Dear Marta,

An electron in the WSe$_2$ layer under your platinum contact does two things: it diffuses along the layer, and it escapes through the boron nitride monolayer into the metal. With diffusivity $D$ and escape rate $1/\tau$, the current in the layer dies away over the transfer length $L_0=\sqrt{D\tau}$. One assumption behind this formula is that the electron forgets its direction of motion many times before it escapes. I want to show you where that assumption enters, and what replaces the formula when it is dropped. For a model of your stack, the length then shrinks by 2.7\%.

\textbf{Premises and conventions.} The contact begins at $x=0$ and extends along $x>0$ over many transfer lengths; nothing varies along its edge. The layer has one isotropic parabolic band of mass $m$, with a uniform band edge under the contact at equilibrium. Its density of states $D_2$, per area and energy, includes spin and valleys. The electrons are degenerate, $k_BT\ll E_F$, so the velocity and all rates are taken at the Fermi energy $E_F$. The metal is an equipotential in equilibrium, and the escape rate does not depend on the direction of motion in the plane. The charge $e$ is positive, and I count every current as electron flow times $e$. The small quantity $\delta\mu$ is the electrochemical potential of the layer minus that of the metal.

\textbf{The diffusive result.} At total energy $E$, electrons leave the layer at the rate $D_2f/\tau$ per area and energy. They return at the rate $D_2f_m/\tau$, where $f_m$ is the Fermi function of the metal, because the two flows must cancel in equilibrium. The net current density into the metal is therefore
\begin{equation}
J=\frac{eD_2}{\tau}\int (f-f_m)\,dE=\frac{eD_2}{\tau}\,\delta\mu .
\label{escape}
\end{equation}
The voltage across the interface is $\delta\mu/e$, so the contact resistivity is
\begin{equation}
\rho_c=\frac{\tau}{e^2D_2}.
\label{rhoc}
\end{equation}
Along the layer, the current per width of contact is taken to be
\begin{equation}
K=-eD_2D\,\frac{d\,\delta\mu}{dx},
\label{fick}
\end{equation}
which means a sheet resistance $R_s=1/(e^2D_2D)$. Conservation of charge requires $dK/dx=-J$, and hence
\begin{equation}
\frac{d^2\delta\mu}{dx^2}=\frac{\delta\mu}{D\tau},\qquad
L_0=\sqrt{\frac{\rho_c}{R_s}}=\sqrt{D\tau}.
\label{L0}
\end{equation}
The density of states multiplies both currents and cancels. At fixed $D$ and $\tau$ it has no influence on $L_0$.

\textbf{Where the assumption enters.} Equation (\ref{escape}) counts electrons and does not ask where they are heading. Equation (\ref{fick}) does. It takes $D$ from a layer without escape, where scattering alone limits the current, and it takes the electrons to be spread almost evenly over all directions. Both steps need the momentum relaxation time $\tau_p$ to be short compared with $\tau$.

To drop this condition, I keep the direction of motion. Let $\theta$ be the angle between the velocity and the $x$ axis, $v$ the Fermi velocity, and write
\begin{equation}
f=f_m+\left(-\frac{\partial f_m}{\partial E}\right)g(x,\theta),\qquad
\delta\mu=\langle g\rangle ,
\end{equation}
where angle brackets denote the average over $\theta$. At fixed total energy the electric field drops out of the linear equation, because $f_m$ depends on $E$ alone. Take first scattering that sends an electron into all directions with equal probability. The steady Boltzmann equation is then
\begin{equation}
v\cos\theta\,\frac{\partial g}{\partial x}
=-\frac{g-\langle g\rangle}{\tau_p}-\frac{g}{\tau}.
\label{boltz}
\end{equation}
The last term is the escape. Electrons coming back from the metal carry no deviation from equilibrium, so they add nothing to $g$.

\textbf{The corrected length.} I define the transfer length $L$ by the solution that decays as $e^{-x/L}$ with a smooth dependence on angle. Inserting this form into (\ref{boltz}) gives
\begin{equation}
g=\frac{\langle g\rangle}{1+\varepsilon-(v\tau_p/L)\cos\theta},\qquad
\varepsilon=\frac{\tau_p}{\tau}.
\label{mode}
\end{equation}
Now average both sides over angle. For $a>b>0$ the average of $1/(a-b\cos\theta)$ is $1/\sqrt{a^2-b^2}$, so consistency demands
\begin{equation}
(1+\varepsilon)^2-\left(\frac{v\tau_p}{L}\right)^2=1 .
\end{equation}
With $D=v^2\tau_p/2$, this becomes
\begin{equation}
L=\frac{\sqrt{D\tau}}{\sqrt{1+\tau_p/(2\tau)}}
=\sqrt{D\tau}\left(1-\frac{\tau_p}{4\tau}+\dots\right).
\label{main}
\end{equation}
For $\tau_p\ll\tau$ the diffusion formula returns. In the opposite limit, $\tau_p\to\infty$ at fixed $\tau$, equation (\ref{main}) gives $L\to v\tau$, the distance an electron flies freely before it escapes.

In terms of the mean free path $\ell=v\tau_p$, the first correction is $-\ell^2/(8L_0^2)$. It is quadratic in the ratio of the two lengths.

The transfer length in units of $\ell$ is plotted against $\tau/\tau_p$ for scattering into all directions alike, together with its two limits $v\tau$ and $\sqrt{D\tau}$. It follows $v\tau$ when escape is fast and $\sqrt{D\tau}$ when escape is slow, and it stays below both. The two limits cross at $\tau=\tau_p/2$, where $L$ is smaller than either by a factor $\sqrt2$.

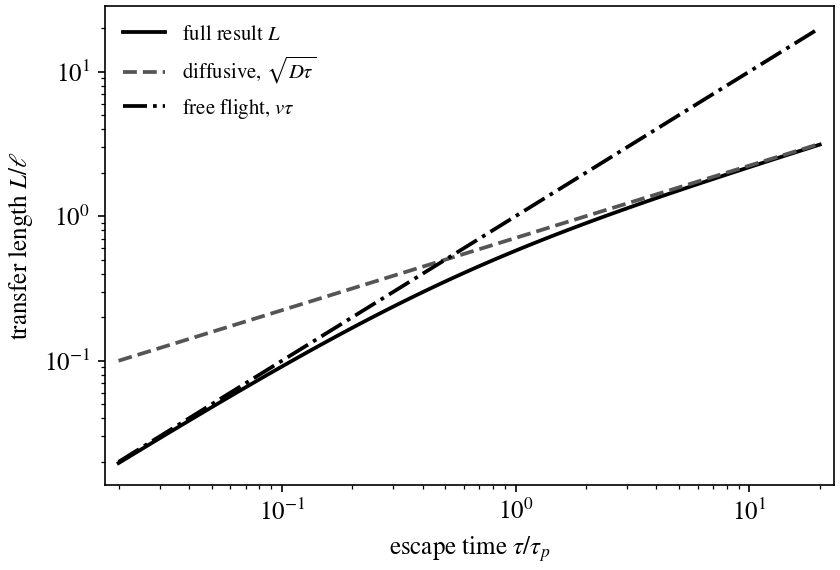

\textbf{Why the factor is one quarter.} A tempting shortcut is to say that escape also interrupts the current, so $1/\tau_p$ in $D$ should become $1/\tau_p+1/\tau$. That would give $L^2=D\tau/(1+\varepsilon)$ and a first correction of $-\tau_p/(2\tau)$, twice the correct one. The missing half comes from the angular distribution. Multiply (\ref{boltz}) by $v\cos\theta$ and average. For the decaying solution,
\begin{equation}
\frac{v^2}{L}\langle\cos^2\theta\,g\rangle
=\left(\frac1{\tau_p}+\frac1\tau\right)\langle v\cos\theta\,g\rangle .
\end{equation}
An even spread over directions would make $\langle\cos^2\theta\,g\rangle$ equal to $\langle g\rangle/2$. The solution (\ref{mode}) gives instead
\begin{equation}
\langle\cos^2\theta\,g\rangle=\frac{\langle g\rangle}{2}\,
\frac{1+\varepsilon}{1+\varepsilon/2}.
\end{equation}
The deviation is thus weighted towards motion along the $x$ axis, which lengthens the reach of the current. Faster relaxation of the current divides $L^2$ by $1+\varepsilon$, and the uneven spread multiplies it by $(1+\varepsilon)/(1+\varepsilon/2)$. The product is the factor in (\ref{main}).

\textbf{Scattering that prefers some angles.} This second effect depends on how the uneven spread relaxes, and the mobility does not tell us that. Write $g=a_0+a_1\cos\theta+a_2\cos2\theta+\dots$ and let scattering relax $a_1$ and $a_2$ at the rates $1/\tau_1$ and $1/\tau_2$. The mobility and $D=v^2\tau_1/2$ contain $\tau_1$ alone. For the decaying solution, the first three angular components of the Boltzmann equation are
\begin{eqnarray}
\frac{v}{2L}\,a_1&=&\frac{a_0}{\tau},\\
\frac{v}{L}\left(a_0+\frac{a_2}{2}\right)&=&\left(\frac1{\tau_1}+\frac1\tau\right)a_1,\\
\frac{v}{2L}\,(a_1+a_3)&=&\left(\frac1{\tau_2}+\frac1\tau\right)a_2 .
\end{eqnarray}
Let $\tau$ be long compared with every scattering time. Then $a_3$ is smaller than $a_1$ by a factor of order $1/\tau$, and to leading order the first and third lines give $a_2=a_0\tau_2/\tau$. The second line then yields
\begin{equation}
L=\sqrt{D\tau}\left(1-\frac{2\tau_1-\tau_2}{4\tau}+\dots\right).
\label{general}
\end{equation}
For $\tau_1=\tau_2=\tau_p$ this is the first correction in (\ref{main}). If the direction turns by many small random steps, it diffuses in angle, and the component $\cos n\theta$ relaxes at a rate proportional to $n^2$. Then $\tau_2=\tau_1/4$, and the correction is $-7\tau_1/(16\tau)$. The length shrinks as long as $\tau_2<2\tau_1$.

\textbf{The size in your stack.} I treat the WSe$_2$ as the single band described above, and the boron nitride monolayer enters through $\tau$ alone. The parameters are assumed, so the results belong to the model and are no measurement of your sample. I take a temperature of 4 K, an assumed mass of 0.4 free-electron masses, an assumed spin and valley degeneracy of 2, an assumed density of 0.1 nm$^{-2}$, an assumed mobility of 500 cm$^2$/(V\,s) and an assumed escape time of 1 ps.

With degeneracy $g_d$, the density of states is $D_2=g_dm/(2\pi\hbar^2)$, which is 1.67 eV$^{-1}$\,nm$^{-2}$. The density $n$ then fixes $E_F=n/D_2$ at 59.8 meV, which is 174 times $k_BT$. The velocity $v=\sqrt{2E_F/m}$ is 229 nm/ps. From the mobility $\mu_e$ follow $\tau_p=\mu_em/e$, or 0.114 ps, and $D=v^2\tau_p/2$, or 29.9 cm$^2$/s.

The diffusion formula gives $L_0$ as 54.7 nm, and equation (\ref{main}) gives $L$ as 53.2 nm. The shortening is 2.73\%, against 2.84\% from the first correction alone. The mean free path is 26.1 nm, or 0.477 of $L_0$. The correction is much smaller than this ratio because it contains its square divided by 8. If the scattering proceeds by small angles at the same mobility, the first correction is 4.97\%.

\textbf{What this does to your analysis.} Suppose you measure the decay length $L$ under the contact, know $R_s$ of the same layer without escape, and compute a contact resistivity as $R_sL^2$. With scattering into all directions alike, equation (\ref{main}) gives
\begin{equation}
R_sL^2=\frac{\rho_c}{1+\tau_p/(2\tau)} .
\end{equation}
In the model, $\rho_c$ from (\ref{rhoc}) is 3.74 $\Omega\,\mu$m$^2$, and your estimate would come out 5.38\% too low.

There is a way round this. Equation (\ref{escape}) and the conservation of charge hold without the diffusive assumption. For the decaying solution they give $K=LJ$, and therefore
\begin{equation}
\frac{\delta\mu/e}{K}=\frac{\rho_c}{L}.
\end{equation}
Where this solution prevails under the contact, the local voltage divided by the current per width, times the measured decay length, yields $\rho_c$ without any use of $R_s$. The model value of this ratio is 70.2 $\Omega\,\mu$m.

You can also ask when the correction reaches 10 \%. At the same $\tau_p$, equation (\ref{main}) puts this at an escape time of 0.242 ps, which by (\ref{rhoc}) corresponds to a contact resistivity of 0.905 $\Omega\,\mu$m$^2$. A more transparent barrier thus makes the assumption worse, and so does a cleaner layer, since the correction grows with $\tau_p/\tau$.

Finally, beyond the diffusive limit $L$ depends on the Fermi velocity as well as on $D$ and $\tau$, and at fixed $n$ and $m$ the density of states enters through that velocity. Replacing $\tau_p$ by $2D/v^2$ in (\ref{main}) and using $v^2=2n/(mD_2)$, I find
\begin{equation}
L^2=\frac{D\tau}{1+D/(v^2\tau)}
=\frac{D\tau}{1+mD_2D/(2n\tau)} .
\end{equation}
At fixed $D$, $\tau$, $n$ and $m$, a larger number of valleys now shortens the transfer length: it lowers the Fermi velocity, and the same diffusivity then requires a longer memory of direction.

Yours,

Henrik